Dear colleague,

The coalescence bound on tensile stress in your GaN layer rests on a pooled energy account: energy released by gaps that close early may pay for gaps that close late. If the early surplus is lost as heat, the bound falls. The relative fall depends on the in-plane Poisson ratio and on the fraction of the surplus that is lost, and on nothing else. Below I derive the bound, mark the place where the pooling enters, and work out the correction for islands of width 3 µm above a SiNx mask.

THE MODEL

Take a square array of equal GaN islands with vertical side walls, width L and height h. The c axis is normal to the layer. The islands are free of stress at first, and neighbours are separated by gaps of width δ along both x and y. The outer edges of the array are held fixed, so closing every gap stretches each island by the strain ε = δ/L in both directions. Extension and tensile stress count as positive.

The mask is treated as a plane on which the islands slide without friction. The strain within each island is uniform, elasticity is linear, and the temperature is fixed. The top and bottom faces contribute no change in surface energy, and wall areas are counted at their unstrained size.

Let γ_s be the free energy per area of a side wall and γ_b that of the boundary formed when two walls meet. Closing a gap removes two walls and makes one boundary, so it releases, per unit area,

Γ = 2γ_s − γ_b, with Γ > 0.

Each island owns one x gap and one y gap, since every gap is shared by two neighbours. Each gap has the area Lh.

THE ELASTIC ENERGY

The top face is free, so the normal stress σ_z vanishes. With no shear, the energy per volume of a hexagonal crystal is

W = ½C11(ε_x² + ε_y²) + C12 ε_x ε_y + C13(ε_x + ε_y)ε_z + ½C33 ε_z².

Setting ∂W/∂ε_z = 0 gives ε_z = −(C13/C33)(ε_x + ε_y). Putting this back leaves

W = ½A(ε_x² + ε_y²) + B ε_x ε_y,
A = C11 − C13²/C33,
B = C12 − C13²/C33.

Define ν = B/A, and take 0 < ν < 1. The in-plane stresses are then

σ_x = A(ε_x + νε_y),
σ_y = A(ε_y + νε_x).

For equal strains ε both stresses equal Mε, with the biaxial modulus M = A(1 + ν), and the energy density is Mε². For a pull along x with the y walls free, σ_y = 0 gives ε_y = −νε_x. The stress is then σ_x = Eε_x, with E = A(1 − ν²) = M(1 − ν).

THE BOUND, AND WHERE THE ASSUMPTION ENTERS

Compare the first state, with all gaps open, to the last, with all gaps closed. Per island the strain energy is Mε²L²h and the released surface energy is 2LhΓ. At fixed temperature, with no outside work, the free energy cannot rise:

Mε²L²h ≤ 2LhΓ.   (1)

With σ = Mε this becomes

σ ≤ σ₀ = √[2(2γ_s − γ_b)M/L].   (2)

The assumption sits in the factor 2 on the right of (1). It adds the release from the x gaps to the release from the y gaps and sets the sum against the total cost. That single balance is sufficient if both sets close together, or if whatever the first set leaves over remains available to the second.

Now let the x gaps close first, all together, and the y gaps afterwards. While the x gaps close, the y walls are free, and the work per volume is

w₁ = ∫₀^ε E ε_x dε_x = ½Eε² = ½M(1 − ν)ε².   (3)

During this step each island contracts along y by νε. The y gap therefore widens from εL to (1 + ν)εL. When it closes, ε_x stays at ε and ε_y runs from −νε to ε. The fixed outer edges do no work, so the cost per volume is

w₂ = ∫ A(ε_y + νε) dε_y = ½A(1 + ν)²ε² = ½M(1 + ν)ε².   (4)

The two costs add up to Mε², as they must. They are unequal, however, while the two releases are equal. At the pooled limit, where Mε² = 2Γ/L, equations (3) and (4) give

w₁ = (1 − ν)Γ/L,
w₂ = (1 + ν)Γ/L.

The first closing leaves a surplus νΓ/L, and the second is short by the same amount. Bound (2) can be reached in this sequence if the whole surplus is carried over.

DROPPING THE ASSUMPTION

Let a fraction λ of the first surplus be lost as heat before the second closing, with 0 ≤ λ ≤ 1. The rest stays available as mechanical energy. The second closing then requires

w₂ ≤ Γ/L + (1 − λ)(Γ/L − w₁).   (5)

Insert (3) and (4) and collect the terms in ε²:

½Mε²[(1 + ν) + (1 − λ)(1 − ν)] ≤ (2 − λ)Γ/L.

The square bracket equals 2 − λ(1 − ν). Multiplying by twice the modulus M and using σ = Mε gives the corrected bound

σ_max(λ) = σ₀ √{(2 − λ)/[2 − λ(1 − ν)]}.   (6)

At λ = 0 this is (2). The derivative of the ratio under the root with respect to λ is −2ν/[2 − λ(1 − ν)]², which is negative for ν > 0, so every loss lowers the bound. The first closing remains affordable throughout: σ_max(λ) ≤ σ₀ implies w₁ ≤ (1 − ν)Γ/L, which is less than Γ/L.

Expanding (6) for small λ gives the first correction,

σ_max(λ) ≈ σ₀(1 − νλ/4).   (7)

It is proportional to ν because the surplus and the shortfall both come from the Poisson contraction. For complete loss, λ = 1, the full formula gives

σ_max(1) = σ₀/√(1 + ν) = √[2(2γ_s − γ_b)A/L].   (8)

Complete loss thus replaces the biaxial modulus M by A, the stiffness against stretching along one in-plane direction while the other is held. C12 has dropped out of the bound.

THE SIZE FOR YOUR ISLANDS

For GaN I take C11 = 390 GPa and C33 = 398 GPa, both compiled values (Oses 2018, temperature not stated), and use them at the fixed temperature of the model. The other inputs are assumed: C12 = 140 GPa, C13 = 100 GPa, γ_s = 2 J/m² and γ_b = 1 J/m². The stresses below are therefore results of the model, not measured properties of GaN.

These inputs give A = 365 GPa, M = 480 GPa and ν = 0.315. The two ends of the range are:

Pooled account, λ = 0: σ₀ = 0.980 GPa
Complete loss, λ = 1: σ_max(1) = 0.854 GPa

The bound drops by 0.125 GPa, or 12.8 percent. In terms of geometry, the widest gap that can close in both directions shrinks from 6.13 nm to 5.34 nm. If λ = 1 and the gap width lies between these two values, the x gaps can close but the y gaps cannot.

Here is the reduction of the bound for three values of λ, from the full formula (6) and from the first correction (7):

λ = 1/4: full 2.18 percent, first correction 1.97 percent
λ = 1/2: full 4.87 percent, first correction 3.94 percent
λ = 1: full 12.8 percent, first correction 7.87 percent

In all three rows the first correction understates the reduction, so use (6) when λ is not small.

The percentages contain neither L nor Γ. Changing the island width or the assumed surface energies moves both bounds by the same factor and leaves the relative correction as it is. Changing C12 or C13 alters it through ν.

WHAT THIS DOES TO A STRESS READING

Suppose your curvature measurement gives a coalescence stress σ = 0.9 GPa; this is an invented reading for the example. It lies below the pooled bound and above the bound for complete loss. The model therefore allows it, provided that enough of the first surplus is carried over. To find how much, write q = σ²/σ₀² and solve (6) for λ:

λ ≤ 2(1 − q)/[1 − q(1 − ν)].   (9)

For the invented reading this gives λ ≤ 0.739. At least a fraction 0.261 of the surplus must then have reached the second closing, if the gaps closed in the assumed order.

Solving (6) for λ means finding where the corrected bound falls to the reading. The plot shows (6) and its first correction (7) against λ, with the island width held at 3 µm and the elastic constants and surface energies as above. The full bound bends down from the straight line of (7) and crosses the reading of 0.9 GPa at λ = 0.739; to the right of that point the model excludes the reading.

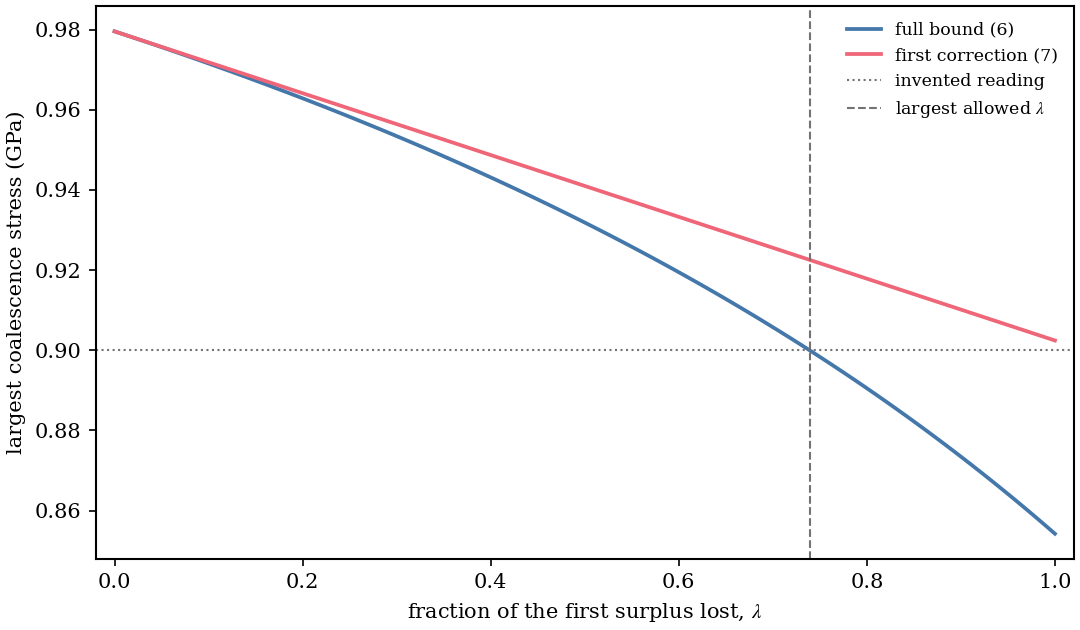

You can also turn the question round and ask which island width the reading permits. Solving (2) for L gives L ≤ 2ΓM/σ², which is 3.55 µm. Solving (8) gives L ≤ 2ΓA/σ², which is 2.70 µm. The first limit admits your islands and the second excludes them. A width inferred from stress through the pooled formula is thus too large by the factor 1 + ν if the islands sit at the limit for complete loss.

For your analysis, keep (2) as the bound that needs no knowledge of the closing order. Use (8) when the x gaps close first and their surplus is lost before the y gaps close. Within this model, a stress between the two values signals that energy was carried from one closing to the next, or that the gaps did not close in that sequence.